A spherical void sits in an infinite, isotropic elastic solid under equal remote tension $S$ in all directions. Its surface energy $\gamma$, taken equal to the surface stress, pulls on the solid with a radial tension $2\gamma/a$, where $a$ is the void radius. The curves give the elastic solution at the void surface.

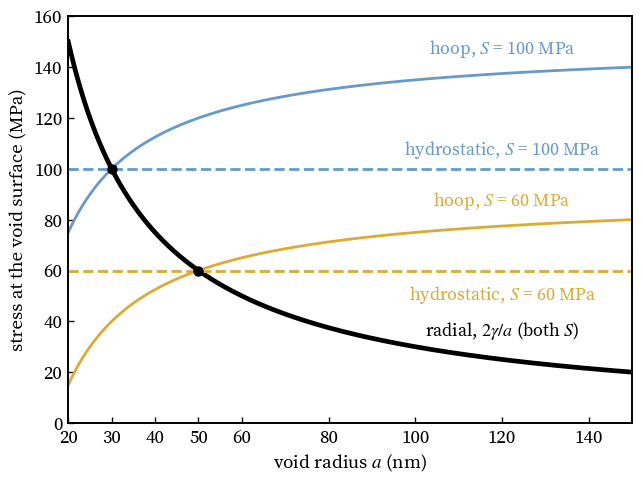

**1. What is $\gamma$?**
Read the black curve at $a=60$ nm: 50 MPa. Then $\gamma=\tfrac12(50\ \text{MPa})(60\ \text{nm})=1.5$ J/m². The load doesn't enter, so one black curve serves both.

**2. At the right edge, how do the blue solid and black curves balance about the blue dashed line?**
The black curve lies twice as far below the line as the blue curve lies above it. There are two hoop directions and one radial, so the mean of the three stresses remains $S$.

**3. What is special at a black dot?**
All three principal stresses are equal, so the shear vanishes. The solid is stressed as if the void were absent.

**4. At $a=20$ nm, does reducing $S$ from 100 to 60 MPa relieve the shear?**
Compare the gaps between black and each solid coloured curve: the yellow gap is larger. Here the radial pull exceeds $S$, and the remote tension partly evens out the stresses. Reducing it increases the shear.